# Spin diffusion in a Fermi liquid: comments on two derivations

## The result and its conventions

**The system.** Take an isotropic three-dimensional Fermi liquid, unpolarised in equilibrium. It has Fermi momentum $p_F$, effective mass $m^*$, Fermi velocity $v_F=p_F/m^*$ and density of states $N_F=m^*p_F/\pi^2\hbar^3$ for both spins together. The spins $\sigma=\pm1$ refer to one fixed axis, which is the meaning of "longitudinal". A small spin density $s=n_\uparrow-n_\downarrow$ shifts the quasiparticle energies by $\sigma F_0^as/N_F$; this defines $F_0^a$. The current of $s$ defines $D$ through $\mathbf j=-D\nabla s$.

**The collisions.** In a volume $V$, a momentum-conserving collision $1,2\to3,4$ has the rate $V^{-2}W_{\sigma\sigma'}\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4)$, where $W_{\sigma\sigma'}$ is $2\pi/\hbar$ times the squared amplitude. The angle between $\mathbf p_1$ and $\mathbf p_2$ is $\theta$. The azimuth of $\mathbf p_3$ about $\mathbf p_1+\mathbf p_2$, measured from $\mathbf p_1$, is $\phi$. For opposite spins, 3 labels the outgoing quasiparticle with the spin of 1. Define

$$W=\tfrac14W_{\uparrow\uparrow}+\tfrac12W_{\uparrow\downarrow},\qquad \langle\cdots\rangle=\frac1{4\pi}\int_0^\pi\sin\theta\,d\theta\int_0^{2\pi}d\phi\,(\cdots).$$

**What is to be shown.** To leading order in the temperature $T$,

$$D=\tfrac13v_F^2(1+F_0^a)\,\tau_D,\qquad \tau_D=\frac{2\tau_0}{\pi^2}\,\frac{c(\lambda_D)}{1-\lambda_D},\tag{1}$$

where

$$\frac1{\tau_0}=\frac{m^{*3}(k_BT)^2}{8\pi^4\hbar^6}\left\langle\frac{W}{\cos(\theta/2)}\right\rangle,\qquad 1-\lambda_D=\frac{\langle W_{\uparrow\downarrow}\sin^2(\theta/2)(1-\cos\phi)/\cos(\theta/2)\rangle}{\langle W/\cos(\theta/2)\rangle},\tag{2}$$

$$\frac{c(\lambda)}{1-\lambda}=S(\lambda)=\sum_{\nu=1,3,5,\dots}\frac{2\nu+1}{\nu(\nu+1)\,[\nu(\nu+1)-2\lambda]}.\tag{3}$$

Both averages are taken to be finite and nonzero. Since $W\ge W_{\uparrow\downarrow}/2$ and $\sin^2(\theta/2)(1-\cos\phi)\le2$, it follows that $-3\le\lambda_D<1$. Below, $\lambda$ stands for $\lambda_D$.

## The collision operator that both routes use

**Which deviation enters.** Let $n^0$ be the Fermi function and $x=(\varepsilon-\mu)/k_BT$. Then $-\partial n^0/\partial\varepsilon=w(x)/k_BT$ with $w=1/[4\cosh^2(x/2)]$. A change $\delta n$ of the occupations shifts the energies by $\delta\varepsilon$. Collisions conserve the shifted energies, so the deviation is measured from the Fermi function of those energies:

$$\delta n+\left(-\frac{\partial n^0}{\partial\varepsilon}\right)\delta\varepsilon=\left(-\frac{\partial n^0}{\partial\varepsilon}\right)\Phi.\tag{4}$$

Landau's linearised kinetic equation then reads

$$\partial_t\delta n+\left(-\frac{\partial n^0}{\partial\varepsilon}\right)\mathbf v\cdot\nabla\Phi=-L\Phi,\tag{5}$$

$$(L\Phi)_1=\frac1{k_BT}\int\frac{d^3p_2\,d^3p_3}{(2\pi\hbar)^6}\sum{}'\,W_{\sigma\sigma'}\,\delta(\varepsilon_1+\varepsilon_2-\varepsilon_3-\varepsilon_4)\,\mathcal N\,(\Phi_1+\Phi_2-\Phi_3-\Phi_4),$$

with $\mathcal N=n^0_1n^0_2(1-n^0_3)(1-n^0_4)$. The primed sum takes $W_{\uparrow\downarrow}$ once and $W_{\uparrow\uparrow}$ with the factor $1/2$, because exchanging 3 and 4 at equal spins gives the same final state. These weights add up to $2W$.

Collisions conserve spin. Summing (5) with the weight $\sigma$ therefore gives a continuity equation, whose current is

$$j_z=\frac1V\sum_{\mathbf p\sigma}X\,\Phi,\qquad X=\sigma v_z\left(-\frac{\partial n^0}{\partial\varepsilon}\right).\tag{6}$$

**Where $1/\cos(\theta/2)$ comes from.** At fixed $\mathbf P=\mathbf p_1+\mathbf p_2$, the law of cosines trades the polar angle of $\mathbf p_3$ for the length $p_4$, so that $d^3p_3=p_3p_4\,dp_3\,dp_4\,d\phi/P$. On the Fermi surface $P=2p_F\cos(\theta/2)$ and $p\,dp=m^*d\varepsilon$. With $\phi_2$ the azimuth of $\mathbf p_2$ about $\mathbf p_1$,

$$d^3p_2\,d^3p_3=\frac{m^{*3}}{2\cos(\theta/2)}\,d\varepsilon_2\,d\varepsilon_3\,d\varepsilon_4\,\sin\theta\,d\theta\,d\phi\,d\phi_2.$$

With the weight $2W$, the angles give $8\pi^2m^{*3}\langle W/\cos(\theta/2)\rangle$. The energies and the delta function give $(k_BT)^2dx_2\,dx_3$. Dividing by $(2\pi\hbar)^6$ produces the $1/\tau_0$ of (2).

**Why one kernel serves all three partners.** Energy conservation gives $\mathcal N=1/[16\prod_i\cosh(x_i/2)]$. Fix $x_1=x$ and $x_3=y$, and integrate over $x_2$ with

$$\int_{-\infty}^\infty\frac{dx_2}{4\cosh\frac{x_2}2\cosh\frac{x_2+\omega}2}=\frac{\omega}{2\sinh(\omega/2)}\equiv B(\omega).$$

The result is $w(x)K(x,y)$, where

$$K(x,y)=\frac{\cosh(x/2)}{\cosh(y/2)}\,B(x-y)=\frac{x-y}2\left[\coth\frac{x-y}2+\tanh\frac y2\right].\tag{7}$$

Fixing $x_4=y$ gives the same kernel, and fixing $x_2=y$ gives $K(x,-y)$. On an even function $g$, all three act as $Kg=\int K(x,y)g(y)\,dy$. Even functions suffice, because $X$ is even in $x$ and $L$ commutes with $x\to-x$.

For $g=1$, split each hyperbolic function in the bracket of (7) into the sign of its argument and an exponentially decaying remainder. The signs contribute $\int_0^x(x-y)\,dy=x^2/2$. The remainders contribute $\pi^2/3$ and $\pi^2/6$. Hence $K1=(\pi^2+x^2)/2$.

**Why $W_{\uparrow\uparrow}$ drops out of the numerator of $1-\lambda$.** Insert $\Phi=\sigma v_zg(x)$. Averaging over $\phi_2$ replaces $v_{iz}$ by $v_{1z}\cos\theta_{1i}$, where $\theta_{1i}$ is the angle between $\mathbf p_1$ and $\mathbf p_i$. The combination $\Phi_1+\Phi_2-\Phi_3-\Phi_4$ becomes $\sigma_1v_{1z}$ times

$$g_1\pm g_2\cos\theta-g_3\cos\theta_{13}\mp g_4\cos\theta_{14},$$

with the upper signs for equal spins. The term in $g_1$ brings the factor $K1$, and each of the others brings $Kg$. Therefore

$$L(\sigma v_zg)=X\,Cg,\qquad Cg=\frac1{\tau_0}\left[\frac{\pi^2+x^2}2\,g-\lambda Kg\right],\tag{8}$$

with a constant $\lambda$ that can be read off at $g=1$. Momentum conservation gives $1+\cos\theta=\cos\theta_{13}+\cos\theta_{14}$. At $g=1$ the combination therefore vanishes for equal spins and equals $2(1-\cos\theta_{13})$ for opposite spins. Both $\mathbf p_1$ and $\mathbf p_3$ make the angle $\theta/2$ with $\mathbf P$, so

$$1-\cos\theta_{13}=\sin^2(\theta/2)\,(1-\cos\phi).$$

Averaging with $W_{\uparrow\downarrow}/\cos(\theta/2)$ and dividing by the total weight $\langle2W/\cos(\theta/2)\rangle$ gives the $1-\lambda_D$ of (2).

## Route A: a steady gradient and a boundary-value problem

**How $1+F_0^a$ enters.** Let the two spins have chemical potentials $\mu+\sigma\mu_s(z)$, and write to first order in the gradient

$$\Phi=\sigma\mu_s-\sigma v_z\,g(x)\,\partial_z\mu_s.$$

Collisions annihilate the first term, and it carries no current. In a steady state, (5) and (8) give $Cg=1$, and (6) gives

$$j_z=-\tfrac13N_Fv_F^2\,\tau_D\,\partial_z\mu_s,\qquad \tau_D=\int w\,g\,dx.$$

Summing (4) with the weight $\sigma$ gives $s+F_0^as=N_F\mu_s$. Eliminating $\mu_s$ yields the first equation of (1). It remains to find $\tau_D$.

**The kernel hides a convolution.** Put $r(x)=1/[2\cosh(x/2)]$ and $q=rg$. By (7), the equation $Cg=1$ becomes

$$(\pi^2+x^2)\,q(x)-2\lambda\int B(x-y)\,q(y)\,dy=2\tau_0\,r(x).$$

Use the transform $\tilde q(\xi)=\int q(x)e^{i\xi x/\pi}dx$, under which $x^2$ becomes $-\pi^2d^2/d\xi^2$. The transforms needed are $\tilde r=\pi\operatorname{sech}\xi$ and $\tilde B=\pi^2\operatorname{sech}^2\xi$. With $\tilde q=(2\tau_0/\pi)\,u$,

$$-u''+u-2\lambda\operatorname{sech}^2\xi\;u=\operatorname{sech}\xi.\tag{9}$$

Parseval's theorem turns $\tau_D=\int rq\,dx$ into

$$\tau_D=\frac{2\tau_0}{\pi^2}\,S_A,\qquad S_A=\frac12\int_{-\infty}^\infty u\operatorname{sech}\xi\,d\xi.$$

**Why the solution is unique.** Require $q$ to be integrable, so that $u\to0$ at both ends. The left side of (9) can be written as

$$-\cosh\xi\,\big[\operatorname{sech}^2\xi\,(u\cosh\xi)'\big]'+2(1-\lambda)\operatorname{sech}^2\xi\;u.$$

Multiplying by $u$ and integrating by parts gives a positive number for $\lambda<1$ and $u\ne0$. No decaying homogeneous solution exists, so the solution is unique and hence even.

**A substitution makes the source constant.** Set $\zeta=\tanh\xi$ and $u=H(\zeta)\cosh\xi$. Then $u''-u=H''(\zeta)\operatorname{sech}^3\xi$, and (9) becomes

$$(1-\zeta^2)H''+2\lambda H=-1,\qquad H(\pm1)=0,\qquad S_A=\int_0^1\frac{H\,d\zeta}{1-\zeta^2}.$$

For $\lambda\ne0$, the even function $Y=1+2\lambda H$ obeys the homogeneous equation $(1-\zeta^2)Y''=-2\lambda Y$ with $Y(\pm1)=1$. This equation and $Y'(0)=0$ do the integral:

$$S_A=\frac1{2\lambda}\int_0^1\frac{Y-1}{1-\zeta^2}\,d\zeta=\frac1{2\lambda}\lim_{\zeta\to1}\left[-\frac{Y'(\zeta)}{2\lambda}-\operatorname{artanh}\zeta\right].\tag{10}$$

**The end point supplies the answer.** Differentiating the equation for $Y$ shows that $Y'$ obeys Legendre's equation of degree $a$, where

$$a(a+1)=2\lambda,\qquad a=-\tfrac12+\sqrt{\tfrac14+2\lambda}.$$

The degree is complex for $\lambda<-1/8$. The Legendre functions on $-1<\zeta<1$ satisfy

$$P_a(-\zeta)=\cos(\pi a)\,P_a(\zeta)-\frac2\pi\sin(\pi a)\,Q_a(\zeta).$$

As $\zeta\to1$ they have the limits $P_a\to1$, $(1-\zeta^2)Q_a'\to1$ and $Q_a-\operatorname{artanh}\zeta\to-\gamma-\psi(1+a)$. Here $\gamma$ is Euler's constant and $\psi$ is the digamma function.

Since $Y'$ is odd, it is proportional to $P_a(\zeta)-P_a(-\zeta)$. The condition $Y(1)=1$ requires $(1-\zeta^2)Y''\to-2\lambda$, which fixes the factor:

$$Y'=-2\lambda\left[Q_a+\frac\pi2\tan\frac{\pi a}2\;P_a\right].$$

The logarithms in (10) cancel, leaving

$$S_A=\frac1{2\lambda}\left[\frac\pi2\tan\frac{\pi a}2-\gamma-\psi(1+a)\right].\tag{11}$$

The value at $\lambda=0$ follows by continuity and is $\pi^2/12$.

**The closed form is the series.** Use the partial-fraction expansions

$$\frac\pi2\tan\frac{\pi a}2=\sum_{\nu\ \mathrm{odd}}\left[\frac1{\nu-a}-\frac1{\nu+a}\right],\qquad \gamma+\psi(1+a)=\sum_{m=1}^\infty\left[\frac1m-\frac1{m+a}\right].$$

Group the second sum into pairs $m=\nu,\ \nu+1$ with $\nu$ odd. The terms $1/(\nu+a)$ cancel, and

$$2\lambda S_A=\sum_{\nu\ \mathrm{odd}}\left[\frac1{\nu-a}+\frac1{\nu+1+a}-\frac1\nu-\frac1{\nu+1}\right]=\sum_{\nu\ \mathrm{odd}}\left[\frac{2\nu+1}{\nu(\nu+1)-2\lambda}-\frac{2\nu+1}{\nu(\nu+1)}\right].$$

Combining the two fractions gives $S_A=S(\lambda)$, which proves (1).

## Route B: equilibrium fluctuations and polynomials in the energy

**No gradient is applied.** The Einstein relation and the Green–Kubo formula express $D$ through the fluctuations of the total spin current $J=Vj_z$:

$$D=\frac1{\chi Vk_BT}\int_0^\infty\overline{J(t)J(0)}\,dt.$$

The bar is the equilibrium average, and $\chi=\partial s/\partial\mu_s$. A uniform polarisation costs the free-energy density $s^2/2N_F$ from displacing the two Fermi surfaces and $F_0^as^2/2N_F$ from the interaction. Hence $\chi=N_F/(1+F_0^a)$.

**Why no other Landau parameter survives.** Treat $\delta n$ as a vector indexed by $\mathbf p$ and $\sigma$. Its free-energy cost is a quadratic form $\frac12\delta n^{\mathsf T}A\,\delta n$. The matrix $A$ is the sum of the diagonal matrix $(-\partial n^0/\partial\varepsilon)^{-1}$ and the Landau interaction, so (4) says $\Phi=A\,\delta n$. Gaussian fluctuations have $\overline{\delta n\,\delta n^{\mathsf T}}=k_BTA^{-1}$, and thus $\overline{\Phi\Phi^{\mathsf T}}=k_BTA$.

By Onsager's regression hypothesis, a uniform fluctuation decays according to (5), that is, $\partial_t\Phi=-AL\Phi$. Both $A$ and $AL$ respect the angular, spin and energy symmetry of the functions $\sigma v_zg(x)$ with $g$ even. On these functions,

$$\int_0^\infty\overline{\Phi(t)\Phi(0)^{\mathsf T}}\,dt=(AL)^{-1}k_BTA=k_BT\,L^{-1}.$$

The matrix $A$ has cancelled. With $J=X^{\mathsf T}\Phi$ and (8),

$$D=\frac{X^{\mathsf T}L^{-1}X}{\chi V}=\tfrac13v_F^2(1+F_0^a)\,\tau_D,\qquad \tau_D=\int w\,(C^{-1}1)\,dx.$$

**The scalar product that suits the problem.** Define

$$M=\frac2{\pi^2+x^2}\,K,\qquad (f,g)=\int w\,(\pi^2+x^2)\,f\,g\,dx.$$

By (7), $w(x)K(x,y)$ is symmetric, so $M$ is symmetric in this product. Its kernel is positive and $M1=1$, so its norm is 1 by the Cauchy–Schwarz inequality. Since $C=(\pi^2+x^2)(1-\lambda M)/2\tau_0$,

$$\tau_D=2\tau_0\,\big(f,(1-\lambda M)^{-1}f\big),\qquad f=\frac1{\pi^2+x^2}.\tag{12}$$

**The eigenvalues are leading coefficients.** Apply $K$ to $y^m$, splitting the bracket of (7) into signs and remainders as before. The signs give

$$\int_0^x(x-y)\,y^m\,dy=\frac{x^{m+2}}{(m+1)(m+2)}.$$

The remainder of the hyperbolic cotangent depends on $x-y$ and gives a polynomial of degree $m$. The remainder of the hyperbolic tangent gives one of degree at most 1. Thus $Ky^m$ is a polynomial of degree $m+2$.

The first form of (7) shows that the integral is analytic for $|\operatorname{Im}x|<2\pi$ and vanishes at $x=\pm i\pi$, where $\cosh(x/2)=0$. The polynomial is therefore divisible by $\pi^2+x^2$, and $M$ is triangular on the powers of $x$. Its diagonal entries are, with $\nu=m+1$,

$$\kappa_\nu=\frac2{\nu(\nu+1)},\qquad \nu=1,2,3,\dots$$

They are distinct, so the eigenfunctions are the orthogonal polynomials $R_\nu$, of degree $\nu-1$, of the scalar product. The weight decays exponentially, so these polynomials are complete. Moreover $1-\lambda\kappa_\nu\ge\min(1,1-\lambda)>0$, which justifies the inverses above. Equation (12) becomes

$$\tau_D=2\tau_0\sum_\nu\frac{b_\nu^2}{h_\nu\,(1-\lambda\kappa_\nu)},\qquad b_\nu=\int wR_\nu\,dx,\qquad h_\nu=(R_\nu,R_\nu).\tag{13}$$

**The overlaps come from the point $x=i\pi$.** Orthogonal polynomials have real zeros, so the normalisation $R_\nu(i\pi)=1$ is allowed. It makes $R_\nu$ real and even for odd $\nu$, and imaginary and odd for even $\nu$. The product $(f,g)$ is kept without complex conjugation.

Differentiate $KR_\nu=\frac12\kappa_\nu(\pi^2+x^2)R_\nu$ at $x=i\pi$. On the left the derivative must fall on $\cosh(x/2)$, and $\sinh[(i\pi-y)/2]=i\cosh(y/2)$. This gives

$$\Lambda[R_\nu]\equiv\frac1{i\pi}\int w(y)\,(i\pi-y)\,R_\nu(y)\,dy=\kappa_\nu.\tag{14}$$

For odd $\nu$ the term in $y$ integrates to zero, so $b_\nu=\kappa_\nu$. For even $\nu$, parity gives $b_\nu=0$. This is why (3) runs over odd $\nu$.

**The norms need no explicit polynomials.** For an even weight the three-term recurrence has the form

$$xR_\nu=i\pi\,[\alpha_\nu R_{\nu+1}+(1-\alpha_\nu)R_{\nu-1}],\qquad \alpha_1=1,$$

where setting $x=i\pi$ has fixed the sum of the coefficients. For $\nu\ge2$, the quantity $\Lambda[(x+i\pi)R_\nu]$ is proportional to $(1,R_\nu)=0$, so $\Lambda[xR_\nu]=-i\pi\kappa_\nu$ by (14). Applying $\Lambda$ to the recurrence gives

$$-\kappa_\nu=\alpha_\nu\kappa_{\nu+1}+(1-\alpha_\nu)\kappa_{\nu-1},\qquad\text{so}\qquad \alpha_\nu=\frac{\nu(\nu+2)}{2\nu+1}.$$

Evaluate $(xR_\nu,R_{\nu+1})$ with the recurrence for each of the two factors in turn. The results agree if $\alpha_\nu h_{\nu+1}=(1-\alpha_{\nu+1})h_\nu$, which means $h_{\nu+1}/h_\nu=-(2\nu+1)/(2\nu+3)$. Since $\int w\,dx=1$ and $\int wx^2dx=\pi^2/3$, the first norm is $h_1=4\pi^2/3$. Therefore

$$h_\nu=(-1)^{\nu-1}\frac{4\pi^2}{2\nu+1}.$$

Inserting $b_\nu$ and $h_\nu$ in (13) gives

$$\tau_D=\frac{2\tau_0}{\pi^2}\sum_{\nu\ \mathrm{odd}}\frac{(2\nu+1)\,\kappa_\nu^2}{4\,(1-\lambda\kappa_\nu)}=\frac{2\tau_0}{\pi^2}\,S(\lambda),$$

which proves (1) a second time.

## Reading the result

**The temperature law.** With $m^*$, $F_0^a$ and $W_{\sigma\sigma'}$ independent of temperature, $\lambda_D$ is a constant and $\tau_0\propto T^{-2}$. Hence $D\propto T^{-2}$.

**The range of $c$.** The term $\nu=1$ contributes $3/4$ to $c$ for every $\lambda$. Each later term is positive, decreases as $\lambda$ grows and vanishes at $\lambda=1$. So $c$ falls monotonically from 0.964 at $\lambda=-3$, through $\pi^2/12$ at $\lambda=0$, to $3/4$ as $\lambda\to1$.

The plot below shows $c$ over the whole allowed range of $\lambda$, together with the series (3) cut off after $\nu=1$, $3$ and $5$; the vertical line marks $\lambda_D=-1/3$, the value for the model paramagnet treated later. Each truncation is a lower bound that is poorest at $\lambda=-3$ and becomes exact as $\lambda\to1$. Because $c$ varies so little, the ratio $\tau_D/\tau_0$ depends on $\lambda$ mainly through the factor $1/(1-\lambda)$.

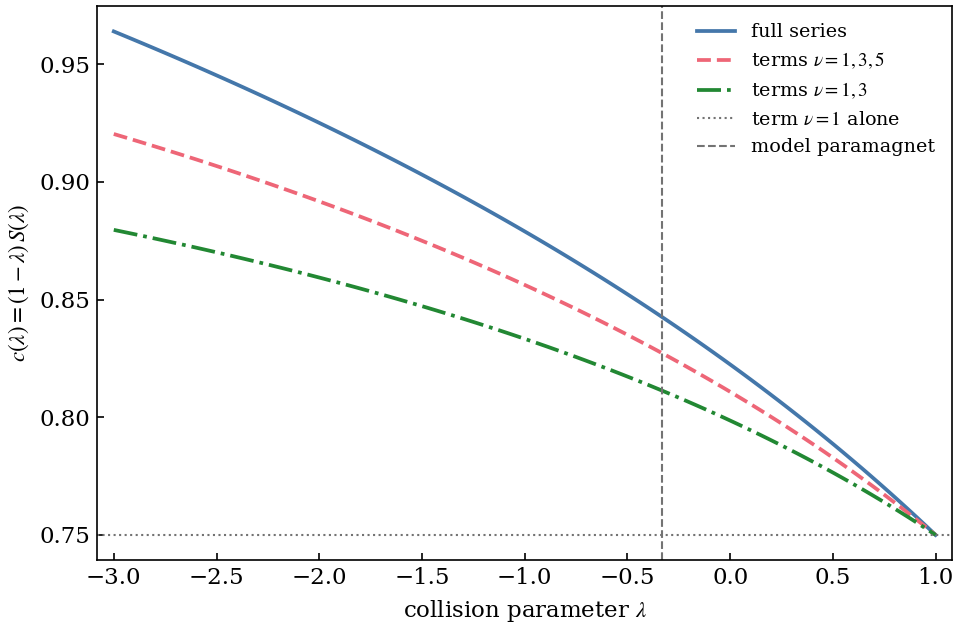

**Why viscosity has the same $c$.** A shear flow drives a spin-independent $\Phi$ whose angular part is a spherical harmonic of order 2, with a source that is again $w(x)$ times a function of direction. The average over $\phi_2$ now gives Legendre polynomials $P_2(\cos\theta_{1i})$, and

$$1+P_2(\cos\theta)-P_2(\cos\theta_{13})-P_2(\cos\theta_{14})=3\sin^4(\theta/2)\sin^2\phi.$$

The operator $C$ keeps its form, with $1-\lambda_\eta$ equal to the average of this expression under the normalised weight $W/\cos(\theta/2)$. The viscous relaxation time is thus $2\tau_0c(\lambda_\eta)/[\pi^2(1-\lambda_\eta)]$.

**A model paramagnet near the Stoner instability.** Assume a metal with one parabolic band, $E_F=p_F^2/2m^*$, and an interaction energy density $Un_\uparrow n_\downarrow$ treated in mean field. The spin-dependent energy shift is $-\sigma Us/2$, so $F_0^a=-UN_F/2$. The susceptibility $\chi$ diverges at $F_0^a=-1$, the Stoner instability.

Assume also that the collision amplitude is $U$ for opposite spins and zero for equal spins, at all angles. Then $W_{\uparrow\downarrow}=2\pi U^2/\hbar=2W$. The averages $\langle1/\cos(\theta/2)\rangle=2$ and $\langle\sin^2(\theta/2)/\cos(\theta/2)\rangle=4/3$ give $\lambda_D=-1/3$, where $c$ equals 0.843. Equations (1) and (2) reduce to

$$\frac1{\tau_0}=\frac{\pi(F_0^a)^2(k_BT)^2}{2\hbar E_F},\qquad D=\frac{2c(-1/3)}{\pi^3}\,\frac{\hbar}{m^*}\,\frac{1+F_0^a}{(F_0^a)^2}\left(\frac{E_F}{k_BT}\right)^2.$$

Take the assumed values $m^*/m_e$ = 5, $p_F/\hbar$ = 10 nm⁻¹ and $1+F_0^a$ = 0.1. No measured property of palladium or another metal enters, and the results are the model's. At 10 K, $k_BT/E_F$ is 0.00113, $\tau_0$ is 531 ps, $\tau_D$ is 68.0 ps and $D$ is 0.121 m²/s.

Moving to an assumed $1+F_0^a$ of 0.01 at the same temperature gives a $\tau_D$ of 56.2 ps and a $D$ of 0.0100 m²/s. In this model $\tau_D$ stays finite at the instability, and $D$ vanishes as $1/\chi$.

## What each route assumes

**Both routes** rest on the operator (8) and the current (6), and so on these premises:

- The liquid is normal, isotropic and three-dimensional, and it obeys Landau's kinetic equation linearised about the unpolarised state.
- Binary collisions that conserve spin, energy and momentum are the sole scattering. Impurity, phonon, umklapp and spin–orbit processes are absent.
- The temperature satisfies $k_BT\ll p_Fv_F$. The velocity, the density of states and $W_{\sigma\sigma'}$ take their Fermi-surface values across the thermal shell, and $x$ runs over the whole real line.
- The averages in (2) are finite and nonzero, so that $\lambda_D<1$.

**Route A** assumes a steady state close to local equilibrium, with $\mu_s$ varying slowly on the length $v_F\tau_D$, so that first order in the gradient applies. It requires $q$ to be integrable, which sets the boundary conditions, and it uses the reflection formula and end-point limits of the Legendre functions. The factor $1+F_0^a$ arises when $\nabla\mu_s$ is converted to $\nabla s$. Neither fluctuation statistics nor a complete set of eigenfunctions is used.

**Route B** assumes the Einstein relation, the Green–Kubo formula and Onsager's regression hypothesis. Its Gaussian fluctuations require $A$ to be positive definite, which is the stability of the Fermi surface and includes $F_0^a>-1$. It uses the completeness of polynomials for an exponentially decaying weight. The factor $1+F_0^a$ arises from the free-energy cost of a polarisation. Neither a driving term nor a Fourier transform nor a differential equation in the energy is used.

The two routes thus obtain the factor $1+F_0^a$ and the function $c$ independently, and they take $\tau_0$ and $\lambda_D$ from the same collision integral.